PEIERLS DIMERISATION OF A HALF-FILLED pσ CHAIN: COMMENTS WITH A FOUR-SITE MODEL

The result under comment. A half-filled chain has alternating hoppings t + d and t − d, with d = 2αu, site displacements of size u and bond stiffness K. For weak coupling, α²/(Kt) → 0, its energy is lowest at

  d/t = (4/e) exp[−πKt/(4α²)],

and the band gap is 4d. Four sites suffice to show the spontaneous dimerisation and the gap 4d in closed form. They give a different law for d, and the difference shows where the exponential comes from.

1. "p-sigma chain": what the model contains

The chain model of Bi used here keeps one p orbital per atom, directed along a straight chain, and puts one electron in it. Spin-orbit coupling and electron-electron repulsion are left out, so each level holds two electrons of opposite spin. All p orbitals point the same way along the chain. Facing lobes of neighbours then have opposite signs, and the hopping matrix element is taken as positive. A pair of neighbours is therefore bonding when its two amplitudes have opposite signs.

2. "d = 2αu": which length changes by how much

Site n moves by u or −u in alternation. Each bond joins two sites that move oppositely, so its length changes by 2u, not by u. With a hopping that falls linearly with bond length at the rate α, short bonds have t + 2αu and long bonds t − 2αu.

The stiffness K belongs to the bond and excludes the energy of the σ electrons, which is counted separately. One bond stores (K/2)(2u)² = 2Ku². There is one bond per site, so the elastic energy per site is

  2Ku² = Kd²/(2α²).

Terms linear in the bond length cancel between short and long bonds, because the total length is fixed. Reversing the sign of d interchanges the two kinds of bond and leaves the energy unchanged. It is enough to treat 0 ≤ d < t.

3. Why four sites, and not two

Take N sites on a straight line and repeat them periodically. This is called a ring below, although no orbital is bent. For N = 2 both bonds link the same two orbitals, and the matrix element is (t + d) + (t − d) = 2t. The electronic energy does not depend on d, the elastic term alone remains, and d = 0. The next even number is N = 4.

4. The four-site ring, solved

Bonds 1–2 and 3–4 have hopping t + d; bonds 2–3 and 4–1 have t − d. Four amplitude patterns solve the problem for every d:

  (1, −1, 1, −1)  energy −2t
  (1, −1, −1, 1)  energy −2d
  (1, 1, −1, −1)  energy +2d
  (1, 1, 1, 1)   energy +2t

For the second pattern, for example, site 1 receives (t + d)(−1) + (t − d)(1) = −2d, which is −2d times its own amplitude.

Four electrons fill the two lower levels. The highest filled level is at −2d and the lowest empty one at +2d, so the gap is 4d. The electronic energy is 2(−2t − 2d) = −4(t + d), and the total energy per site is

  E₄/4 = −(t + d) + Kd²/(2α²).

Its derivative, −1 + Kd/α², vanishes at

  d = α²/K, or d/t = α²/(Kt).

The second derivative K/α² is positive, so this is the minimum. It lies in the range d < t if Kt > α². The energy gained per site relative to d = 0 is d − d/2 = d/2.

5. Why the energy is linear in d

At d = 0 the two middle levels coincide at zero energy and share two electrons. Any d > 0 separates them, and both electrons enter the lower one. The gain is first order in d, whereas the elastic cost is second order. The ring therefore dimerises for every finite K.

The bond orders say the same. Summed over the filled levels and both spins, the product of neighbouring amplitudes, after normalisation, is −1 on each short bond and 0 on each long bond. The filled state is two separate electron-pair bonds, whatever the value of d > 0.

6. From four sites to the chain: the same formula, more points

Give a two-site cell the phase k relative to the next. The levels are ±|(t + d) + (t − d)e^(−ik)|. With θ = k/2 this becomes

  ±2√(t² cos²θ + d² sin²θ).

A ring of N sites (N even) has the values θ = 2πj/N, with j = 0, 1, …, N/2 − 1. Four sites give θ = 0 and θ = π/2, hence 2t and 2d as before. Since the square root contains d² + (t² − d²)cos²θ, its smallest value is at θ = π/2. The gap is 4d in every ring with N divisible by 4, and in the infinite chain.

Write z = d/t and κ = Kt/α². The total energy per site, in units of t, is

  e(z) = −(4/N) Σ √(cos²θ + z² sin²θ) + κz²/2.

Its derivative is z[κ − S(z)], where

  S(z) = (4/N) Σ sin²θ/√(cos²θ + z² sin²θ).

For N divisible by 4, S falls steadily from infinity at z = 0 to 1 at z = 1. For κ > 1 there is thus one solution of S(z) = κ between 0 and 1. The energy falls before it and rises after it, so it is the minimum. For N = 4 the condition reads 1/z = κ, the result of comment 4. For N = 8 it reads

  1/(2z) + 1/√(2(1 + z²)) = κ.

7. A ring of six behaves differently

For N = 6 no allowed θ equals π/2, and S(z) = 2/√(1 + 3z²). This is finite at z = 0. If κ ≥ 2, the derivative of the energy is positive for all z > 0 and the ring stays undimerised. The four-site ring has the level pair at θ = π/2 that the infinite chain also has; the six-site ring lacks it.

8. "(4/e)": where the 4 and the e come from

For N → ∞ the sum becomes an integral. With x = cos θ,

  S(z) = (4/π) J,  J = ∫₀¹ √(1 − x²)/√(x² + z²(1 − x²)) dx.

The quantity D = x² + z²(1 − x²) lies between (1 − z²)(x² + z²) and x² + z². Replacing D by x² + z² therefore changes J by a factor between 1 and 1/√(1 − z²). As J grows only logarithmically, the resulting error vanishes as z → 0. Now write √(1 − x²) = 1 − [1 − √(1 − x²)]:

  ∫₀¹ dx/√(x² + z²) = arsinh(1/z) → ln(2/z),
  ∫₀¹ [1 − √(1 − x²)]/√(x² + z²) dx → ∫₀¹ [1 − √(1 − x²)]/x dx = 1 − ln 2.

The difference is J → ln(4/z) − 1. One factor 2 comes from the arsinh, the other from the shape of the band away from the gap, which also supplies the −1. The condition S = κ becomes

  ln(4t/d) − 1 = πKt/(4α²),

and solving for d gives the stated result.

9. A check on the spin factor

S contains a factor 2 for spin. If each level held one electron, with half of the levels still filled, S would be halved. The condition would be ln(4/z) − 1 = πκ/2, and the exponent would be −πKt/(2α²). The exponent −πKt/(4α²) thus belongs to spin-degenerate levels.

10. Numbers

Assumed model parameters are t = 2 eV, α = 2 eV/Å and K = 8 eV/Å². They give κ = 4. The four-site ring then has d = 0.500 eV and the levels ±4 eV and ±1 eV. Solving S(z) = κ for longer rings and for the infinite chain gives:

  sites | d/t | gap 4d (eV) | u (Å)
  4 | 0.250 | 2 | 0.125
  8 | 0.151 | 1.21 | 0.0757
  16 | 0.101 | 0.805 | 0.0503
  32 | 0.0748 | 0.599 | 0.0374
  infinite | 0.0641 | 0.513 | 0.0321
  weak-coupling formula | 0.0636 | 0.509 | 0.0318

The last two rows compare the full integral condition with its limit for small z. The full solution lies 0.87 % above the formula. The four-site value of d is 3.90 times that of the infinite chain. These are values of the model with its assumed parameters.

11. What the small model shares with the chain, and what it does not

Shared: the undistorted state is unstable for every finite K, the two signs of d are equivalent, and the gap is 4d.

Not shared: the dependence on K. In the four-site ring the pair of levels at θ = π/2 carries the whole effect, and S = 1/z. In a ring of N = 4m sites this pair contributes 4/(Nz), while the other terms stay finite as z → 0. At fixed N and growing κ, therefore, d/t approaches 4/(Nκ), a power law. In the infinite chain the weight of the single pair vanishes, and the levels near it together produce the logarithm. The exponential follows when N → ∞ is taken first and κ → ∞ second. For a finite ring the sum can be replaced by the integral when the step 2π/N is small compared with z, the width in θ over which the summand changes near π/2.

κ = Kt/α² is varied in the figure, which shows d/t on a logarithmic scale for rings of fixed N = 4, 8 and 32, for the infinite chain and for the weak-coupling formula. The infinite chain approaches the straight line of the exponential as κ grows. The ring of 32 sites follows the chain at small κ, then bends away to larger d/t.

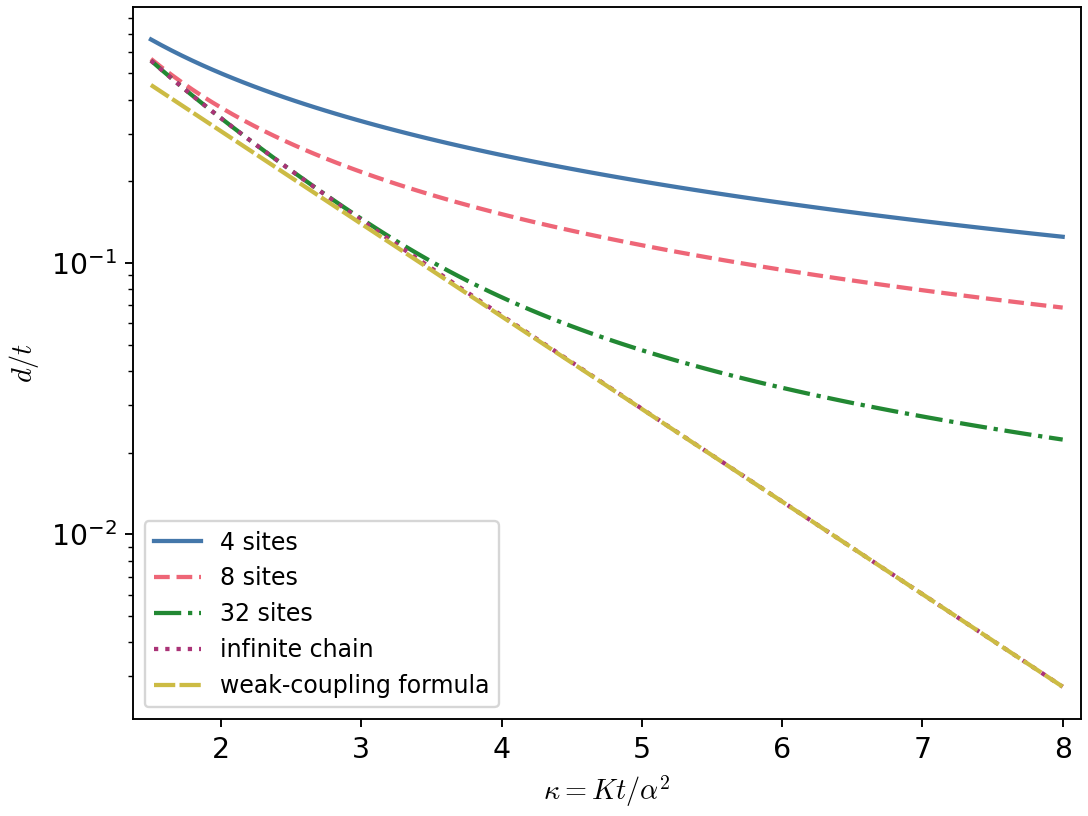

Doubling K makes the contrast concrete. In the four-site ring d is halved. In the weak-coupling formula d is multiplied by exp(−πκ/4), with κ taken before the doubling, which is 0.0432 for the parameters above.

12. The energy gain

The gain of the chain follows from the derivative in comment 6. At weak coupling S(z′) − κ = (4/π) ln(z/z′), where z is the position of the minimum. The gain per site in units of t is

  (4/π) ∫₀ᶻ z′ ln(z/z′) dz′ = z²/π.

The chain thus gains d²/(πt) per site, against d/2 in the four-site ring. With the parameters above, the full energy expression gives 2.60 meV per site for the chain, and the four-site ring gives 250 meV. The first-order gain of the small ring has become a second-order gain, and the logarithm in S is what still lets it exceed the elastic cost.